Dear colleague,

The flux of silylene, SiH₂, to your wafer from a deep, isothermal, reacting gas is

$$J=\frac{PL}{1+D/(Lv_s)},\qquad L=\sqrt{D/k_l},$$

under the premises below. Here $P$ is the number of SiH₂ molecules produced per unit volume and time, $k_l$ their first-order loss rate in the gas, $D$ their diffusion coefficient and $v_s$ their uptake velocity at the surface.

**Premises and conventions**

Let the wafer be the plane $z=0$ and let the gas fill $z>0$. I write $n(z)$ for the number density of SiH₂ and a prime for $d/dz$. The flux $J$ is the net number of SiH₂ molecules that the wafer takes up per unit area and time, counted positive toward the wafer.

1. The wafer is uniform and laterally unbounded. The gas is ideal and at rest, with uniform pressure $p$ and uniform temperature $T$, and the wafer has the same temperature. The state is steady, and $n$ stays bounded as $z\to\infty$.
2. The number densities $N_S$ of silane and $N_H$ of hydrogen are prescribed, uniform and constant in time. Silylene is a trace species: it does not alter these densities, it does not react with itself, and its uptake drives no flow.
3. Silylene is made and lost in the gas by the three reactions written below. Their coefficients are the effective ones at the given $p$ and $T$, so any dependence on a collision partner is contained in them. Disilane returns no SiH₂ to the gas.
4. Silylene moves by Fick's law, with a constant $D$, down to the plane $z=0$.
5. The wafer emits no silylene of its own and takes it up in proportion to the density next to the surface: $J=v_s\,n(0)$, with a constant $v_s>0$.

**The balance equation**

The reactions of premise 3 are

$$\mathrm{SiH_4}\xrightarrow{k_1}\mathrm{SiH_2+H_2},$$

$$\mathrm{SiH_2+H_2}\xrightarrow{k_2}\mathrm{SiH_4},$$

$$\mathrm{SiH_2+SiH_4}\xrightarrow{k_3}\mathrm{Si_2H_6}.$$

By the law of mass action their rates per unit volume are $k_1N_S$, $k_2N_Hn$ and $k_3N_Sn$. The first does not contain $n$, and the other two are proportional to it. The net chemical source of silylene is therefore $P-k_ln$, with

$$P=k_1N_S,\qquad k_l=k_2N_H+k_3N_S. \tag{1}$$

Both are uniform by premises 1 and 2, and $1/k_l$ is the mean lifetime of a molecule against reaction in the gas.

Now take a slab of unit area between $z$ and $z+dz$. By premise 4 the flux in the direction of increasing $z$ is $-Dn'$, so diffusion brings a net number $Dn''\,dz$ into the slab per unit time. Chemistry adds $(P-k_ln)\,dz$. In a steady state the two contributions sum to zero:

$$Dn''-k_ln+P=0. \tag{2}$$

The flux toward the wafer has the opposite sign, $+Dn'$. Whatever diffusion delivers to $z=0$ is what the surface takes up, so premise 5 gives the boundary condition

$$J=Dn'(0)=v_s\,n(0). \tag{3}$$

Equations (2) and (3), with the boundedness of $n$, define the problem.

**The density profile**

Equation (2) has the constant solution

$$n_\infty=\frac{P}{k_l},$$

at which production and gas loss balance locally. The difference $n-n_\infty$ obeys the homogeneous equation $D(n-n_\infty)''=k_l(n-n_\infty)$, whose solutions are $e^{\pm z/L}$ with

$$L=\sqrt{D/k_l}. \tag{4}$$

The general solution is thus $n=n_\infty+Ae^{-z/L}+Be^{z/L}$. Boundedness requires $B=0$. Then $n(0)=n_\infty+A$ and $n'(0)=-A/L$, and condition (3) reads

$$-\frac{D}{L}A=v_s\,(n_\infty+A).$$

Solving for $A$ gives

$$A=-\frac{n_\infty}{1+\beta},\qquad \beta\equiv\frac{D}{Lv_s}=\frac{\sqrt{Dk_l}}{v_s}. \tag{5}$$

The pure number $\beta$ compares the diffusion velocity $D/L$ with the uptake velocity. Both constants of integration are now fixed, so the bounded solution is unique:

$$n(z)=n_\infty\left[1-\frac{e^{-z/L}}{1+\beta}\right],\qquad n(0)=n_\infty\,\frac{\beta}{1+\beta}. \tag{6}$$

The wafer therefore depletes a layer of gas whose decay length is $L$. The surface sets the depth of the depletion through $\beta$, while the thickness $L$ is a property of the gas.

**The flux**

Differentiating (6) at the surface gives $J=Dn'(0)=(D/L)\,n_\infty/(1+\beta)$. By (4), $D/L=k_lL$, and hence $(D/L)\,n_\infty=PL$. The result is

$$\boxed{J=\frac{PL}{1+\beta}=\frac{PL}{1+D/(Lv_s)}} \tag{7}$$

and it holds under premises 1 to 5 for any positive $D$, $k_l$ and $v_s$.

You can confirm it by counting molecules. Every molecule that is produced and not lost in the gas has to end on the wafer, so $J$ must equal the net chemical source integrated over the gas. With (6),

$$\int_0^\infty (P-k_ln)\,dz=\frac{P}{1+\beta}\int_0^\infty e^{-z/L}\,dz=\frac{PL}{1+\beta},$$

in agreement with (7).

**What a measured flux tells you**

Using $PL=(D/L)\,n_\infty$ once more, we can write (7) as

$$J=\frac{n_\infty}{L/D+1/v_s}. \tag{8}$$

The bulk density drives the flux through two resistances in series, $L/D$ for the gas and $1/v_s$ for the surface, and $\beta$ is the ratio of the second to the first.

For $\beta\to0$ the surface density vanishes in comparison with $n_\infty$, and $J\to PL=P\sqrt{D/k_l}$. The flux then equals the whole production of a layer of thickness $L$ and no longer depends on $v_s$. For $\beta\to\infty$ the profile becomes flat, and $J$ approaches $v_sn_\infty=v_sP/k_l$, which no longer depends on $D$. At finite $\beta$, (8) shows that $J$ lies below both limiting expressions. In particular, if you multiply the bulk density by $v_s$, you overestimate the flux by the factor $1+1/\beta$.

Between the limits, write (7) as $J=P/\big(\sqrt{k_l/D}+k_l/v_s\big)$. The second term in the denominator is $\beta$ times the first. Varying one of $P$, $D$, $k_l$ and $v_s$ at a time, we find that $J$ is proportional to $P$ and that

$$\frac{\partial\ln J}{\partial\ln v_s}=\frac{\beta}{1+\beta},\qquad \frac{\partial\ln J}{\partial\ln D}=\frac{1}{2(1+\beta)},\qquad \frac{\partial\ln J}{\partial\ln k_l}=-\frac{1+2\beta}{2(1+\beta)}. \tag{9}$$

Thus a scavenger that raises $k_l$ and leaves the other three quantities unchanged lowers the flux with a local exponent between $-1/2$ and $-1$. A measurement of that exponent determines $\beta$.

**Where the arriving molecules are made**

For this step let $P$ depend on $z$, with $D$ and $k_l$ still uniform, and let $P$, $n$ and $n'$ grow no faster than a power of $z$. Define

$$w(z)=\frac{e^{-z/L}}{1+\beta}.$$

Differentiation shows that $Dw''=k_lw$ and $Dw'(0)=v_s[w(0)-1]$. Multiply (2) by $w$ and integrate the term $Dwn''$ twice by parts. The terms at infinity vanish because $w$ decays exponentially, and the remaining integral of $Dw''n$ cancels that of $k_lwn$. What is left is

$$\int_0^\infty wP\,dz=Dw(0)\,n'(0)-Dw'(0)\,n(0).$$

By (3) and the boundary value of $w'$, the right side is $v_sn(0)\,w(0)-v_sn(0)\,[w(0)-1]=v_sn(0)$. Therefore

$$J=\int_0^\infty w(z)\,P(z)\,dz. \tag{10}$$

Since (10) holds for any such distribution of sources, $w(z)$ is the probability that a molecule made at height $z$ is taken up by the wafer before it reacts in the gas.

For uniform $P$, (10) returns (7), and the fraction of the flux that originates below a height $h$ is $1-e^{-h/L}$. The gas within $3L$ of the wafer thus supplies 95 percent of it. For a linear variation, $P(z)=P_0+P_1z$, the integral gives $J=(P_0+P_1L)\,L/(1+\beta)$. In that case you may keep (7), provided you take the production rate at the height $z=L$.

**How deep the gas has to be**

Return to uniform $P$ and close the gas at $z=H$ with an inert wall, so that $n'(H)=0$. The solution of (2) that meets this condition is $n=n_\infty-C\cosh[(H-z)/L]$. Condition (3) becomes

$$\frac{D}{L}\,C\sinh\frac{H}{L}=v_s\left(n_\infty-C\cosh\frac{H}{L}\right),$$

so that $C=n_\infty/[\cosh(H/L)+\beta\sinh(H/L)]$. The left side of the condition is the flux, which I call $J_H$. With $t=\tanh(H/L)$,

$$J_H=\frac{PL\,t}{1+\beta t},\qquad 1-\frac{J_H}{J}=\frac{1-t}{1+\beta t}<2e^{-2H/L}. \tag{11}$$

The inequality follows from $1+\beta t>1$ and $1-t=2e^{-2H/L}/(1+e^{-2H/L})$. It gives the word "deep" its meaning: for $H\ge3L$ the flux falls short of (7) by less than 0.5 percent, whatever the value of $v_s$.

**The uptake velocity from a reaction probability**

To express $v_s$ through a molecular quantity I add a sixth premise. A molecule that strikes the wafer is taken up with probability $s$, where $0<s\le1$, and the velocity distribution at $z=0$ is a Maxwellian drifting toward the wafer at a speed $u$, kept to first order in $u$. With $m$ the mass of SiH₂, $k_B$ Boltzmann's constant and $\sigma^2=k_BT/m$, the distribution of the velocity component $c$ along $z$ is then

$$g(c)=\frac{n(0)}{\sqrt{2\pi}\,\sigma}\,e^{-c^2/2\sigma^2}\left(1-\frac{uc}{\sigma^2}\right).$$

Its integral is $n(0)$, and the net flux toward the wafer is $J=-\int_{-\infty}^{\infty}c\,g\,dc=n(0)\,u$. The molecules that strike the wafer are those with $c<0$, and their flux is

$$\Gamma=-\int_{-\infty}^{0}c\,g\,dc=\frac{n(0)\,\bar v}{4}+\frac{J}{2},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}},$$

where $\bar v$ is the mean thermal speed. Setting $J=s\Gamma$ and solving for $J/n(0)$ gives

$$v_s=\frac{s\,\bar v}{4\,(1-s/2)}. \tag{12}$$

The two resistances in (8) are equal when $v_s=D/L$. By (12) this happens at the probability

$$s_*=\frac{4D/L}{\bar v+2D/L}, \tag{13}$$

which lies in the allowed range when $D/L\le\bar v/2$.

**Numerical illustration**

Take silane at a mole fraction $x$ = 0.001 in hydrogen, at 10 Torr and 1000 K, and a mass of 30.1 amu for SiH₂. For the kinetics and transport I assume the round parameters of a model gas: $k_1$ = 2 s⁻¹, $k_2$ = 10⁻¹³ cm³/s, $k_3$ = 10⁻¹¹ cm³/s, $D$ = 400 cm²/s and $s$ = 0.5. The results that follow belong to this model.

The ideal-gas law gives a total density $N=p/(k_BT)$ of 9.66 × 10¹⁶ cm⁻³, which divides into $N_S=xN$ and $N_H=(1-x)N$. Reaction with hydrogen contributes 9650 s⁻¹ to the loss rate and reaction with silane 966 s⁻¹. Equations (1), (4), (5), (6) and (12) then give:

| Quantity | Value |
|---|---|
| Production $P$ | 1.93 × 10¹⁴ cm⁻³ s⁻¹ |
| Loss rate $k_l$ | 1.06 × 10⁴ s⁻¹ |
| Bulk density $n_\infty$ | 1.82 × 10¹⁰ cm⁻³ |
| Decay length $L$ | 1.94 mm |
| Diffusion velocity $D/L$ | 20.6 m/s |
| Mean thermal speed $\bar v$ | 839 m/s |
| Uptake velocity $v_s$ | 140 m/s |
| Resistance ratio $\beta$ | 0.147 |
| Surface density $n(0)$ | 2.34 × 10⁹ cm⁻³ |

The ratio $n_\infty/N_S$ is 1.9 × 10⁻⁴, in keeping with the trace premise. The production within one decay length is $PL$ = 3.75 × 10¹³ cm⁻² s⁻¹, and (7) gives the flux to the wafer:

$J$ = 3.27 × 10¹³ cm⁻² s⁻¹.

An inert wall 10 mm above the wafer would lower this flux by a fraction 5.9 × 10⁻⁵, according to (11). Had you used $v_sn_\infty$ for the flux, you would have overestimated it by a factor of 7.8.

The assumed $s$ exceeds the crossover value $s_*$ = 0.094 of (13), so the gas is the larger of the two resistances. The exponents (9) are 0.13 for $v_s$, 0.44 for $D$ and −0.56 for $k_l$. Raising $s$ to 1 would multiply $v_s$ by 3.0 and would raise the silylene flux to your wafer by 9.4 percent.

The full flux (7) is compared in the figure with its two limits, $v_sn_\infty$ and $PL$, as $s$ varies and $v_s$ follows (12), with the model gas held at 10 Torr, 1000 K and $x$ = 0.001. The flux follows $v_sn_\infty$ at small $s$ and levels off below $PL$ as $s$ approaches 1. The two limits cross at $s_*$ = 0.094, where either one would give you twice the true flux.

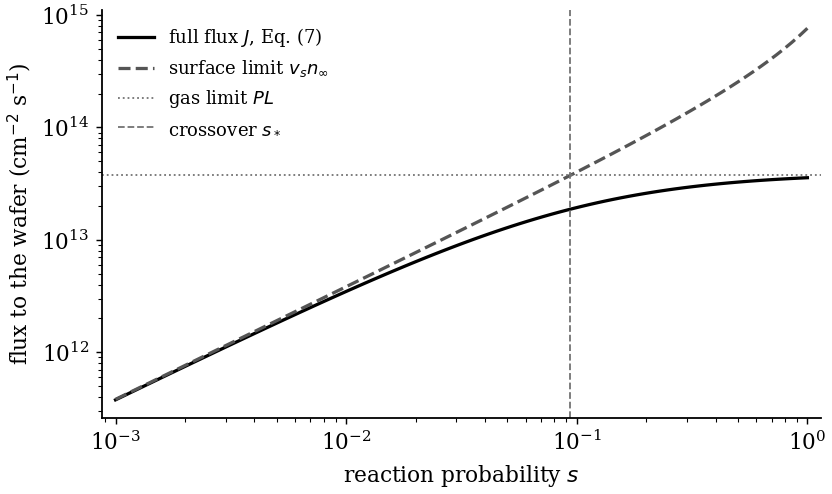

